# Steady defect supersaturation and enhanced diffusion: margin comments

**The lines under comment.** Irradiation creates vacancies (v) and self-interstitials (i) in pairs, and they vanish by mutual recombination or at sinks. In the steady state

$$D_vC_v=D_iC_i,\qquad C_v=\frac{k^2D_i}{2R}\left[\sqrt{1+\eta}-1\right],\qquad \eta=\frac{4RK}{k^4D_vD_i},$$

$$D_{\rm enh}=f_vD_vC_v+f_iD_iC_i .$$

$D_{\rm enh}$ follows $K/k^2$ when sinks dominate and $\sqrt K$ when recombination dominates.

## Comment 1, on the symbols and premises

$C_v$ and $C_i$ are site fractions, that is, defects per lattice site. $K$ is the number of freely migrating pairs created per site and second. $R$ is a rate in s⁻¹, $k^2$ is an inverse area, and $D_v$, $D_i$ are the diffusion coefficients of the defects themselves.

The premises are these.

- The crystal is cubic, the concentrations are uniform on average, and $C_v,C_i\ll1$.
- Defects do not cluster.
- A defect species of diffusion coefficient $D$ and site fraction $C$ is lost to sinks at the rate $k^2DC$, with the same $k^2>0$ for both species.
- $K$ and $k^2$ depend neither on time nor on temperature.
- $D_v=D_{v0}e^{-H_v/k_BT}$ and $D_i=D_{i0}e^{-H_i/k_BT}$, where $H_v$ and $H_i$ are migration enthalpies and the prefactors are constant.
- Thermal defects are left out until Comment 8.

A defect that meets sinks alone lives for a mean time $1/(k^2D)$. Since its mean square displacement grows as $6Dt$, it covers a mean square distance $6/k^2$ in that time. The diffusion coefficient has cancelled, so $k^2$ describes the arrangement of sinks and not the speed of the defects.

## Comment 2, on what hides inside $R$

The temperature law of the recombination regime depends on how $R$ varies with $D_v$ and $D_i$. Let a pair recombine when its separation falls to a temperature-independent radius $r$, and let the two defects otherwise walk independently. Their mean square displacements then add, so the separation diffuses with the coefficient $D_i+D_v$.

Let $\Omega$ be the volume per site. Far from a given vacancy the number density of interstitials is $C_i/\Omega$, and at distance $r$ it is zero. The steady spherical diffusion equation

$$\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=0$$

has the solution $c=(C_i/\Omega)(1-r/\rho)$ under these conditions. The inflow through the sphere of radius $r$ is

$$4\pi r^2(D_i+D_v)\left.\frac{dc}{d\rho}\right|_{r}=4\pi r(D_i+D_v)\frac{C_i}{\Omega}.$$

This is the recombination rate of one vacancy. Multiplication by the number of vacancies per site gives $RC_vC_i$ with

$$R=\frac{4\pi r(D_i+D_v)}{\Omega}.$$

Inserted into $\eta$, this yields

$$\eta=\frac{16\pi rK}{\Omega k^4}\left(\frac1{D_v}+\frac1{D_i}\right).$$

The two diffusion coefficients enter like conductances in series, so the slower defect controls $\eta$.

## Comment 3, on "$D_vC_v=D_iC_i$"

The balances per site are

$$\dot C_v=K-RC_vC_i-k^2D_vC_v,\qquad \dot C_i=K-RC_vC_i-k^2D_iC_i .$$

Production and recombination act on both species equally, so they drop out of the difference:

$$\frac{d}{dt}(C_v-C_i)=-k^2(D_vC_v-D_iC_i).$$

In the steady state the left side vanishes. Division by $k^2$, which is allowed because $k^2>0$, gives $D_vC_v=D_iC_i$. The sinks thus receive both species at equal rates, while the concentrations stand in the ratio $C_v/C_i=D_i/D_v$.

## Comment 4, on the square root

Let $x=D_vC_v=D_iC_i$. Either balance becomes

$$\frac{R}{D_vD_i}x^2+k^2x-K=0 .$$

The product of the two roots is $-KD_vD_i/R<0$, so one root is positive and the other negative. A concentration cannot be negative, which selects

$$x=\frac{k^2D_vD_i}{2R}\left(s-1\right),\qquad s=\sqrt{1+\eta}.$$

Division by $D_v$ gives the quoted $C_v$. Multiplying numerator and denominator by $s+1$, and using $s^2-1=\eta$, gives a second form:

$$x=\frac{K}{k^2}\,F,\qquad F=\frac{2}{1+s}.$$

Since $F=k^2x/K$, it is the fraction of each species that ends at sinks, and $1-F$ is the fraction that recombines. The two shares are equal when $s=3$, hence when $\eta=8$.

Written out, the second form is

$$x=\frac{2K}{k^2+\sqrt{k^4+4RK/(D_vD_i)}} .$$

The denominator exceeds $2k^2$ and also exceeds $2\sqrt{RK/(D_vD_i)}$. Therefore

$$x<\frac K{k^2}\qquad\text{and}\qquad x<\sqrt{\frac{KD_vD_i}{R}} .$$

The right sides are the two limiting laws: $F\to1$ as $\eta\to0$, and $F\to2/\sqrt\eta$ as $\eta\to\infty$. Each law is an upper bound on $x$.

## Comment 5, on "recombination dominates" against "there are no sinks"

These two statements give different concentrations. If $k^2$ tends to zero within the steady solution,

$$C_v\to\sqrt{\frac{KD_i}{RD_v}},\qquad C_i\to\sqrt{\frac{KD_v}{RD_i}} .$$

If $k^2=0$ from the start, Comment 3 shows that $C_v-C_i$ is conserved. A crystal that begins without defects keeps $C_v=C_i=C$, with $\dot C=K-RC^2$ and

$$C=\sqrt{K/R}\,\tanh\left(\sqrt{KR}\,t\right)\to\sqrt{K/R}.$$

The product $C_vC_i=K/R$ is the same in both cases, but the ratio $C_v/C_i$ is $D_i/D_v$ in the first and 1 in the second. The recombination regime therefore still needs sinks: they take a small share of the defects, and that share sets the ratio.

## Comment 6, on whether the steady state is reached

Small deviations from the steady state obey the linearised balances, whose matrix is

$$J=-\begin{pmatrix}RC_i+k^2D_v & RC_v\\ RC_i & RC_v+k^2D_i\end{pmatrix}.$$

Its off-diagonal elements have a positive product, so both eigenvalues are real. Its trace is negative. Its determinant is

$$\det J=Rk^2(D_vC_v+D_iC_i)+k^4D_vD_i=2Rk^2x+k^4D_vD_i=k^4D_vD_i\,s>0,$$

where the last step inserts $x$ from Comment 4. Both eigenvalues are therefore negative, and small deviations decay.

The slower decay rate $\lambda$ follows from the characteristic polynomial. With $\tau=-{\rm tr}\,J$,

$$\lambda=\frac{2\det J}{\tau+\sqrt{\tau^2-4\det J}} .$$

Now let $D_v/D_i\to0$ at fixed $D_v$, $K$ and $k^2$. Because $R$ grows in proportion to $D_i$, both $\tau$ and $\det J$ grow in proportion to $D_i$. Then $\det J/\tau^2\to0$ and $\lambda\to\det J/\tau$. In the same limit $\tau/(k^2D_i)\to1+RC_v/(k^2D_i)=(1+s)/2$, so that

$$\lambda\to k^2D_v\,\frac{2s}{1+s}.$$

This rate lies between $k^2D_v$ and $2k^2D_v$. The slow step is the migration of vacancies to sinks, even when most defects recombine.

## Comment 7, on the passage from defects to atoms, and on the two regimes

**The factors $f$.** Let a vacancy make $\Gamma_v$ uncorrelated jumps of length $d$ per second, so that $D_v=\Gamma_vd^2/6$. Each jump moves one atom by $d$. With $C_v\ll1$, an average atom makes $C_v\Gamma_v$ jumps per second. Successive jumps of one atom are correlated, and the factor $f_v$ accounts for this:

$$D=f_v\,C_v\Gamma_v\frac{d^2}{6}=f_vD_vC_v .$$

For interstitials, $f_i$ is defined as the atomic diffusion coefficient divided by $D_iC_i$. It contains the correlation and also the ratio of atomic to defect displacements. For a solute the same ratios define its own $f_v$ and $f_i$. Both factors are taken as constants, and the two mechanisms as independent, so their contributions add:

$$D_{\rm enh}=(f_v+f_i)\,x=(f_v+f_i)\frac{K}{k^2}\,\frac{2}{1+s}.$$

The fast interstitials do not outweigh the vacancies by their speed, because their concentration is lower by the same factor. The two contributions stand in the ratio $f_v:f_i$.

**Order in $K$.** From $F=2/(1+s)$ and $\eta=s^2-1$,

$$\frac{d\ln F}{d\ln\eta}=-\frac{\eta}{2s(1+s)}=-\frac{s-1}{2s}.$$

At fixed temperature and $k^2$, $\eta$ is proportional to $K$, and so

$$n\equiv\frac{\partial\ln D_{\rm enh}}{\partial\ln K}=1-\frac{s-1}{2s}=\frac{s+1}{2s}.$$

The order falls from 1 at $\eta\to0$ to $1/2$ at $\eta\to\infty$.

**Activation energy.** Define $Q=-\partial\ln D_{\rm enh}/\partial(1/k_BT)$ at fixed $K$ and $k^2$. The temperature enters through $1/D_v+1/D_i$ in $\eta$, whose logarithmic derivative is

$$\bar H\equiv\frac{\partial\ln\eta}{\partial(1/k_BT)}=\frac{H_v/D_v+H_i/D_i}{1/D_v+1/D_i}=\frac{D_iH_v+D_vH_i}{D_i+D_v}.$$

The chain rule then gives

$$Q=\frac{s-1}{2s}\,\bar H=(1-n)\,\bar H .$$

When sinks dominate, $n\to1$ and $Q\to0$: diffusion is athermal. When recombination dominates, $n\to1/2$ and $Q\to\bar H/2$. This becomes $H_v/2$ when $D_v/D_i\to0$, since $\bar H\to H_v$. The half comes from the square root, and the vacancy enthalpy comes from the cancellation of $D_i$ between $R$ and the product $D_vD_i$.

## Comment 8, on the thermal vacancies left out

Let $C_v^{e}$ be the equilibrium vacancy fraction, and let the equilibrium interstitial fraction be zero. Sinks now emit vacancies as well as absorb them, so their net uptake is $k^2D_v(C_v-C_v^e)$. The subtraction of Comment 3 gives

$$D_v(C_v-C_v^e)=D_iC_i\equiv\tilde x .$$

With $C_v=C_v^e+\tilde x/D_v$, the interstitial balance reads

$$\frac{R}{D_vD_i}\tilde x^2+\left(k^2+\frac{RC_v^e}{D_i}\right)\tilde x-K=0 .$$

This is the quadratic of Comment 4 with $k^2$ replaced by $k^2+RC_v^e/D_i$. The thermal vacancies act as additional sinks for interstitials. The total atomic diffusion coefficient is

$$D=f_vD_vC_v^e+(f_v+f_i)\,\tilde x .$$

## Comment 9, a cold-worked metal line under proton bombardment

The system is a model wiring line made of a cold-worked fcc alloy. The protons enter through $K$, and the dislocations left by cold work enter through $k^2$. The temperature is 600 K and the production rate is 10⁻⁵ s⁻¹.

All material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| sink strength $k^2$ | 10¹⁵ m⁻² |
| cubic lattice parameter | 0.36 nm |
| recombination radius $r$ | 0.6 nm |
| $D_{v0}$, $H_v$ | 10⁻⁶ m² s⁻¹, 1.1 eV |
| $D_{i0}$, $H_i$ | 10⁻⁷ m² s⁻¹, 0.3 eV |
| $f_v$, $f_i$ | 0.78, 0.44 |
| vacancy formation enthalpy $H_f$ | 1.3 eV |

The fcc cell holds four sites, so $\Omega$ is a quarter of the cell volume, 0.0117 nm³. The equilibrium fraction is modelled as $C_v^e=e^{-H_f/k_BT}$.

**Rates.** The Arrhenius laws give $D_v$ = 5.76 × 10⁻¹⁶ m² s⁻¹ and $D_i$ = 3.02 × 10⁻¹⁰ m² s⁻¹. Comment 2 gives $R$ = 1.95 × 10¹¹ s⁻¹, and hence $\eta$ = 44.9 and $s$ = 6.77.

**Shares.** The fraction lost at sinks is $F$ = 0.257. More than half of the defects recombine, in spite of the cold work. Equal shares at this temperature and production rate would need $k^2\sqrt{\eta/8}$ = 2.37 × 10¹⁵ m⁻².

**Supersaturation.** The steady fractions are $C_v$ = 4.47 × 10⁻⁶ and $C_i$ = 8.52 × 10⁻¹². The vacancy supersaturation is $C_v/C_v^e$ = 3.71 × 10⁵.

**Diffusion.** The common product is $x$ = 2.57 × 10⁻²¹ m² s⁻¹. It lies below both bounds of Comment 4, which are 1.00 × 10⁻²⁰ m² s⁻¹ for sinks and 2.99 × 10⁻²¹ m² s⁻¹ for recombination. The result is

$D_{\rm enh}$ = 3.14 × 10⁻²¹ m² s⁻¹,

against a thermal value $f_vD_vC_v^e$ = 5.41 × 10⁻²⁷ m² s⁻¹. Including the thermal vacancies as in Comment 8 changes $x$ by less than one part in ten thousand.

**Sensitivities.** The local order in the production rate is $n$ = 0.574, and the local activation energy is $Q$ = 0.469 eV, compared with $H_v/2$ = 0.550 eV. The model line lies between the two regimes, on the recombination side.

The plot below shows $D_{\rm enh}$ against temperature, without thermal vacancies, together with its two limiting laws, at the fixed production rate $K$ = 10⁻⁵ s⁻¹ and sink strength $k^2$ = 10¹⁵ m⁻². The full result stays below both laws: it follows the recombination limit at low temperature and levels off towards the athermal sink limit at high temperature. At 600 K it is still rising with temperature, closer to the recombination limit than to the sink limit.

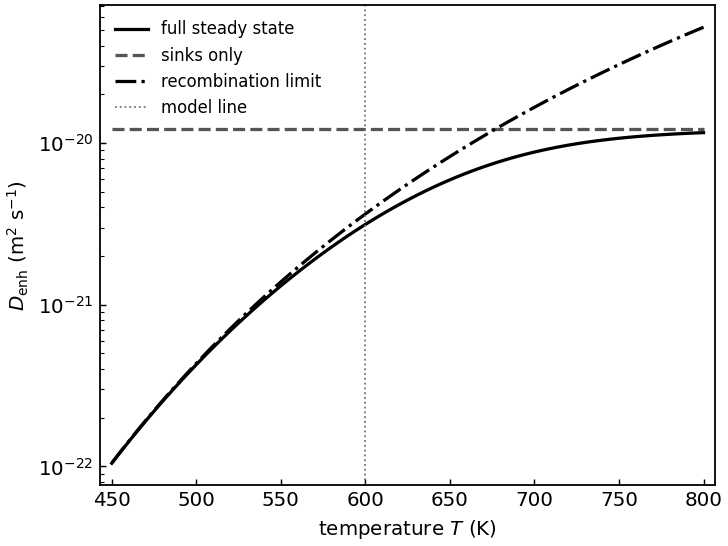

**Time.** The slower decay rate of small deviations is $\lambda$ = 1.00 s⁻¹, which corresponds to a time of 0.996 s. Under the stated premises, bombardment that lasts many such times holds the line at the steady state used here.